\section*{Spin-orbit matrix of a $^2P$ halogen atom collinear with H$_2$}

A halogen atom X in a process gas that contains hydrogen can react by $\mathrm{X}+\mathrm{H}_2\to\mathrm{HX}+\mathrm{H}$. Spin-orbit coupling in the atom changes both the height of the barrier and the fraction of atoms that approach on the lowest potential curve. Both effects follow from one $6\times6$ matrix, which we build and diagonalise.

\subsection*{Premises and conventions}

Angular momenta are in units of $\hbar$, with Condon--Shortley phases, so the matrix elements of the raising and lowering operators are real and non-negative.

\begin{enumerate}
\item The three nuclei lie on a space-fixed $z$ axis. Their positions follow a reaction path with coordinate $s$, and $s\to-\infty$ denotes separated reactants. Following Born and Oppenheimer, we solve the electronic problem at each fixed $s$.
\item H$_2$ is a closed-shell singlet, and the atom is in the $^2P$ term of its $p^5$ configuration, with orbital angular momentum $L=1$ and spin $S=1/2$. We keep the six states $|\Lambda,m_s\rangle$ that arise from this term. Here $\Lambda=0,\pm1$ and $m_s=\pm1/2$ (written $\uparrow,\downarrow$) are the orbital and spin projections on the axis. The dependence of these basis states on $s$ is neglected.
\item In this basis the spin-orbit operator keeps its atomic form $H_{\rm SO}=A\,\mathbf L\cdot\mathbf S$, with the same constant $A$ at every $s$. In the free atom the level with total angular momentum $J=1/2$ lies a distance $D>0$ above the level with $J=3/2$.
\item The spin-free electronic energy, nuclear repulsion included, is zero for separated reactants. It is $V_\Sigma(s)$ for $\Lambda=0$ and $V_\Pi(s)$ for $|\Lambda|=1$. The gap $\Delta=V_\Pi-V_\Sigma$ is non-negative along the path. The curve $V_\Sigma$ has its maximum $B>0$ at $s_0$, where the gap is $\Delta_0>0$.
\end{enumerate}

Two functions suffice in premise 4 because of symmetry. The spin-free Hamiltonian commutes with rotations about the axis, so it is diagonal in $\Lambda$. It commutes with reflection in a plane containing the axis, which exchanges $\Lambda=+1$ and $-1$, so these two have the same energy. It does not act on spin, so its elements do not depend on $m_s$.

\subsection*{Step 1: the coupling constant from the free atom}

Squaring $\mathbf J=\mathbf L+\mathbf S$ gives
\begin{equation}
\mathbf L\cdot\mathbf S=\tfrac12\left[J(J+1)-L(L+1)-S(S+1)\right].
\end{equation}
This equals $1/2$ for the four states with $J=3/2$ and $-1$ for the two states with $J=1/2$. The levels are therefore $A/2$ and $-A$, and their separation is $D=-3A/2$. Hence
\begin{equation}\label{eq:atom}
A=-\frac{2D}{3},\qquad E_{J=3/2}=-\frac D3,\qquad E_{J=1/2}=+\frac{2D}{3}.
\end{equation}
The ground level of the reactants lies $D/3$ below the spin-free zero.

\subsection*{Step 2: the matrix}

With the ladder operators $L_\pm=L_x\pm iL_y$ and $S_\pm=S_x\pm iS_y$,
\begin{equation}\label{eq:ladder}
\mathbf L\cdot\mathbf S=L_zS_z+\tfrac12\left(L_+S_-+L_-S_+\right),
\end{equation}
where $L_\pm|\Lambda\rangle=\sqrt{2-\Lambda(\Lambda\pm1)}\,|\Lambda\pm1\rangle$, $S_+|\!\downarrow\rangle=|\!\uparrow\rangle$ and $S_-|\!\uparrow\rangle=|\!\downarrow\rangle$. The first term of Eq.~\eqref{eq:ladder} is diagonal, with value $\Lambda m_s$. Each of the other terms raises one projection by one unit and lowers the other by one unit. The sum $\Omega=\Lambda+m_s$ is therefore conserved, and the matrix splits into blocks labelled by $\Omega$.

The block $\Omega=3/2$ contains the single state $|1,\uparrow\rangle$. Its value of $\Lambda m_s$ is $1/2$, so its spin-orbit energy is $A/2$ and
\begin{equation}\label{eq:e32}
E_{3/2}=V_\Pi-\frac D3 .
\end{equation}
The subscript on $E_{3/2}$ denotes $|\Omega|$.

The block $\Omega=1/2$ contains the $\Sigma$ state $|0,\uparrow\rangle$ and the $\Pi$ state $|1,\downarrow\rangle$. Applying Eq.~\eqref{eq:ladder} to each gives
\begin{equation}
\mathbf L\cdot\mathbf S\,|0,\uparrow\rangle=\frac{\sqrt2}{2}\,|1,\downarrow\rangle,\qquad
\mathbf L\cdot\mathbf S\,|1,\downarrow\rangle=\frac{\sqrt2}{2}\,|0,\uparrow\rangle-\frac12\,|1,\downarrow\rangle .
\end{equation}
We multiply by $A=-2D/3$ and add the spin-free energies. In the order $|0,\uparrow\rangle$, $|1,\downarrow\rangle$ the block is
\begin{equation}\label{eq:block}
H_{1/2}=\begin{pmatrix} V_\Sigma & -\dfrac{\sqrt2}{3}D\\[2ex] -\dfrac{\sqrt2}{3}D & V_\Pi+\dfrac D3\end{pmatrix}.
\end{equation}
Reversing the sign of one basis state reverses the sign of the off-diagonal element. Its magnitude $\sqrt2D/3$ and the eigenvalues are unaffected.

The same operations on $|-1,\downarrow\rangle$ reproduce Eq.~\eqref{eq:e32}, and on the pair $|0,\downarrow\rangle$, $|-1,\uparrow\rangle$ they reproduce Eq.~\eqref{eq:block}. The six states thus form three degenerate pairs $\pm\Omega$, called Kramers doublets.

\subsection*{Step 3: the adiabatic curves}

The adiabatic curves are the eigenvalues as functions of $s$. The eigenvalues of the block \eqref{eq:block} obey
\begin{equation}
(V_\Sigma-E)\left(V_\Pi+\frac D3-E\right)-\frac{2D^2}{9}=0 .
\end{equation}
Substituting $V_\Pi=V_\Sigma+\Delta$ and solving the quadratic gives
\begin{equation}\label{eq:epm}
E_\pm=V_\Sigma+\frac12\left(\Delta+\frac D3\right)\pm\frac W2,
\end{equation}
where the separation $W>0$ of the two curves satisfies
\begin{equation}\label{eq:w}
W^2=\left(\Delta+\frac D3\right)^2+\frac{8D^2}{9}=\Delta^2+\frac23\Delta D+D^2 .
\end{equation}
For separated reactants $V_\Sigma=\Delta=0$ and $W=D$. Then $E_-=E_{3/2}=-D/3$ and $E_+=2D/3$, in agreement with Eq.~\eqref{eq:atom}. The $J=3/2$ level thus feeds two doublets, and the $J=1/2$ level feeds the third.

It is convenient to define the shift
\begin{equation}\label{eq:delta}
\delta(\Delta)=\frac{\Delta+D-W}{2},
\end{equation}
with which each curve becomes its asymptote plus a term that vanishes for separated reactants:
\begin{equation}\label{eq:curves}
E_-=-\frac D3+(V_\Sigma+\delta),\qquad
E_{3/2}=-\frac D3+V_\Pi,\qquad
E_+=\frac{2D}{3}+(V_\Pi-\delta).
\end{equation}

For $\Delta>0$, Eq.~\eqref{eq:w} shows that $\Delta+D/3<W<\Delta+D$, so $0<\delta<D/3$. Since $W$ and $\delta$ are symmetric under exchange of $\Delta$ and $D$, we also have $\delta<\Delta/3$. It follows that
\begin{equation}\label{eq:order}
E_{3/2}-E_-=\Delta-\delta>0,\qquad E_+-E_{3/2}=D-\delta>0 .
\end{equation}
The curves keep their order wherever $\Delta>0$, and $E_-$ is the lowest.

\subsection*{Step 4: the states and their non-adiabatic coupling}

Define a mixing angle $\theta$ between $0$ and $\pi/4$ by
\begin{equation}\label{eq:theta}
\cos2\theta=\frac{\Delta+D/3}{W},\qquad \sin2\theta=\frac{2\sqrt2\,D}{3W}.
\end{equation}
Equation~\eqref{eq:block} then reads
\begin{equation}
H_{1/2}=\frac{E_++E_-}{2}\begin{pmatrix}1&0\\0&1\end{pmatrix}-\frac W2\begin{pmatrix}\cos2\theta&\sin2\theta\\ \sin2\theta&-\cos2\theta\end{pmatrix}.
\end{equation}
The last matrix has eigenvalue $+1$ for the vector $(\cos\theta,\sin\theta)$ and $-1$ for $(-\sin\theta,\cos\theta)$. The eigenstates are therefore
\begin{equation}\label{eq:states}
|\psi_-\rangle=\cos\theta\,|0,\uparrow\rangle+\sin\theta\,|1,\downarrow\rangle,\qquad
|\psi_+\rangle=-\sin\theta\,|0,\uparrow\rangle+\cos\theta\,|1,\downarrow\rangle .
\end{equation}
The $\Pi$ weight of the lowest state is $\sin^2\theta$. It is $1/3$ at $\Delta=0$ and tends to zero as $\Delta/D\to\infty$. Differentiating Eq.~\eqref{eq:delta}, with $dW/d\Delta=\cos2\theta$, shows that this weight is also the slope of the shift:
\begin{equation}\label{eq:slope}
\frac{d\delta}{d\Delta}=\frac{1-\cos2\theta}{2}=\sin^2\theta .
\end{equation}

Nuclear motion couples adiabatic states through their dependence on $s$. Differentiating Eq.~\eqref{eq:states} and $\tan2\theta=2\sqrt2D/(3\Delta+D)$ gives the non-adiabatic coupling
\begin{equation}\label{eq:nac}
\left\langle\psi_+\left|\frac{d}{ds}\right|\psi_-\right\rangle=\frac{d\theta}{ds}=-\frac{\sqrt2\,D}{3W^2}\,\frac{d\Delta}{ds}.
\end{equation}
Motion along the fixed axis conserves $\Omega$, so it does not couple the $|\Omega|=3/2$ doublet to the other two.

\subsection*{Step 5: the barrier}

Measured from the reactant ground level, the barrier on the lowest curve is, by Eq.~\eqref{eq:curves},
\begin{equation}\label{eq:bso}
B_{\rm SO}=\max_s\left[V_\Sigma(s)+\delta\bigl(\Delta(s)\bigr)\right].
\end{equation}
The maximum is at least the value of the bracket at $s_0$, which is $B+\delta(\Delta_0)$. It cannot exceed $B+D/3$, because $V_\Sigma\le B$ and $\delta<D/3$. To find the distance between these bounds, we use the first form of Eq.~\eqref{eq:w}:
\begin{equation}
\frac D3-\delta=\frac{W-\Delta-D/3}{2}=\frac{4D^2/9}{W+\Delta+D/3}<\frac{2D^2}{9\Delta}.
\end{equation}
The last step holds because the denominator exceeds $2\Delta$. Therefore
\begin{equation}\label{eq:bounds}
\frac D3\left(1-\frac{2D}{3\Delta_0}\right)<\delta(\Delta_0)\le B_{\rm SO}-B\le\frac D3 .
\end{equation}
The barrier rises by nearly $D/3$ when $\Delta_0\gg D$. In that limit the reactants are lowered by the full $D/3$, while the state at the barrier is almost pure $\Sigma$ and has no diagonal spin-orbit energy. At finite $\Delta_0$, mixing with the $\Pi$ state lowers the curve at $s_0$ by $D/3-\delta(\Delta_0)$ and offsets part of the rise.

\subsection*{Step 6: the reactive fraction}

We add three premises about the dynamics. The reactants are in thermal equilibrium at temperature $T$. The motion is adiabatic, meaning that the coupling \eqref{eq:nac} is dropped and each collision stays on its initial curve. The motion along $s$ is classical and one-dimensional, with a constant mass $\mu$, and a collision reacts if it passes the maximum of its curve.

With energies counted from the $J=3/2$ level, the electronic partition function of the atom is $Z=4+2e^{-D/k_BT}$, where $k_B$ is Boltzmann's constant. Each of the four $J=3/2$ states has probability $1/Z$. Two of them, those with $\Omega=\pm1/2$, continue into $E_-$. The adiabatic reactive fraction, defined as the fraction of reactants on this lowest doublet, is therefore
\begin{equation}\label{eq:f}
f=\frac{2}{4+2e^{-D/k_BT}} .
\end{equation}
It tends to $1/2$ for $k_BT\ll D$. For $D\to0$ it tends to $1/3$, the weight of the two $\Sigma$ states among six.

These reactants must still pass the barrier. For a barrier of height $E_b$, the thermal flux is proportional to an integral over the momentum $p$:
\begin{equation}
\int_{\sqrt{2\mu E_b}}^{\infty}\frac p\mu\,e^{-p^2/2\mu k_BT}\,dp=k_BT\,e^{-E_b/k_BT}.
\end{equation}
Let $k$ be the rate constant on the lowest doublet, and $k_0$ that on the $\Sigma$ curve without spin-orbit coupling. The translational normalisation is the same for both and cancels, leaving
\begin{equation}\label{eq:rate}
\frac{k}{k_0}=3f\,\exp\left(-\frac{B_{\rm SO}-B}{k_BT}\right).
\end{equation}
By Eqs.~\eqref{eq:curves} and \eqref{eq:order}, each upper doublet reaches at least $B+\Delta_0$ above the reactant ground level. Their combined flux, relative to that on the lowest doublet, is thus at most $2e^{-\eta}$, with $\eta=(B+\Delta_0-B_{\rm SO})/k_BT$.

\subsection*{Numerical illustration: a model atom}

Take a model $^2P$ atom with an assumed splitting of 7000 cm$^{-1}$, which on multiplication by $hc$ is $D=0.8679$ eV, and a temperature of 1000 K. Then $D/3=0.289$ eV, and the off-diagonal element has magnitude $\sqrt2D/3=0.409$ eV.

For the spin-free curves we assume the model
\begin{equation}
V_\Sigma=B\,(1-u^2),\qquad \Delta=\Delta_0\,(1+u),\qquad u=\tanh s,
\end{equation}
with dimensionless $s$ and the assumed parameters $B=1.5$ eV and $\Delta_0=3$ eV. The results below belong to this model and are not data for a real reaction.

At the spin-free barrier, $s_0=0$, we find $W=3.390$ eV, $\delta=0.2392$ eV and a $\Pi$ weight $\sin^2\theta=0.0148$. Equation~\eqref{eq:curves} gives the following energies.

\begin{center}
\begin{tabular}{lccc}
\hline
Curve & $|\Omega|$ & Reactants (eV) & At $s_0$ (eV)\\
\hline
$E_+$ & $1/2$ & $0.579$ & $4.839$\\
$E_{3/2}$ & $3/2$ & $-0.289$ & $4.211$\\
$E_-$ & $1/2$ & $-0.289$ & $1.450$\\
\hline
\end{tabular}
\end{center}

By Eq.~\eqref{eq:slope}, the maximum in Eq.~\eqref{eq:bso} satisfies
\begin{equation}
-2Bu+\Delta_0\sin^2\theta=0 .
\end{equation}
The left side decreases with $u$, because $\theta$ decreases with $\Delta$, so the root is unique. It lies at $u=0.0144$ and gives $B_{\rm SO}=1.7395$ eV. The rise of 0.2395 eV lies between the outer bounds of Eq.~\eqref{eq:bounds}, 0.234 eV and 0.289 eV. With $\Delta_0/D=3.46$, it amounts to 82.8\% of $D/3$.

Compared with the spin-free curve $V_\Sigma$, the lowest adiabatic curve $E_-$ lies 0.289 eV lower for separated reactants but only 0.050 eV lower at $s_0$, which is why the barrier rises. The figure shows all three adiabatic curves with $V_\Sigma$ and $V_\Pi$ along the path, for $D=0.8679$ eV, $B=1.5$ eV and $\Delta_0=3$ eV. As the gap opens, the $J=3/2$ level splits into $E_-$ and $E_{3/2}$, and only $E_-$ follows $V_\Sigma$, while $E_{3/2}$ and $E_+$ climb with $V_\Pi$.

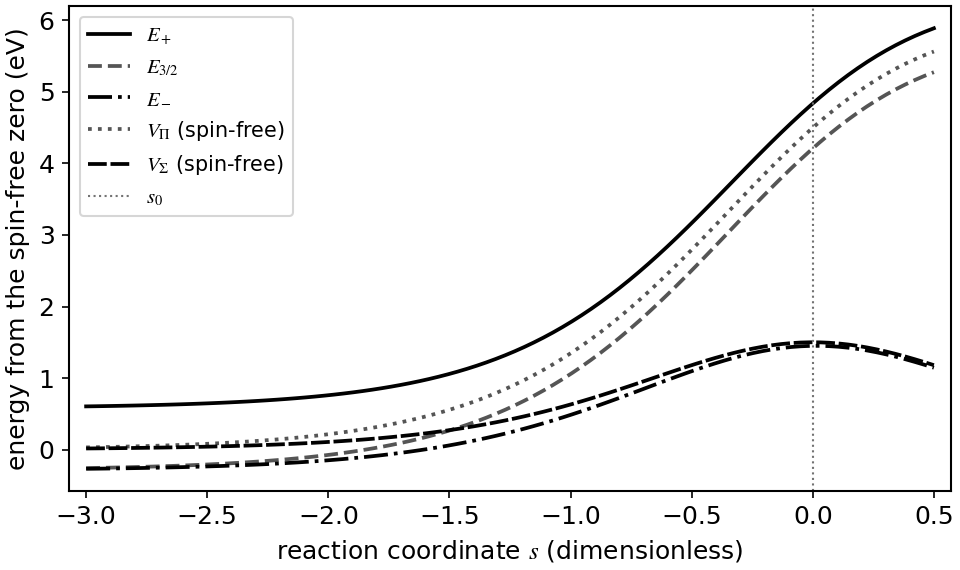

Since $D/k_BT=10.1$, Eq.~\eqref{eq:f} gives $f=0.499989$. The exponent that bounds the flux on the upper doublets is $\eta=32.0$. In Eq.~\eqref{eq:rate} the statistical factor is $3f=1.50$ and the barrier factor is 0.0621, so $k/k_0=0.0931$. In this model the higher barrier outweighs the larger reactive fraction, and spin-orbit coupling lowers the rate constant by a factor of 10.7.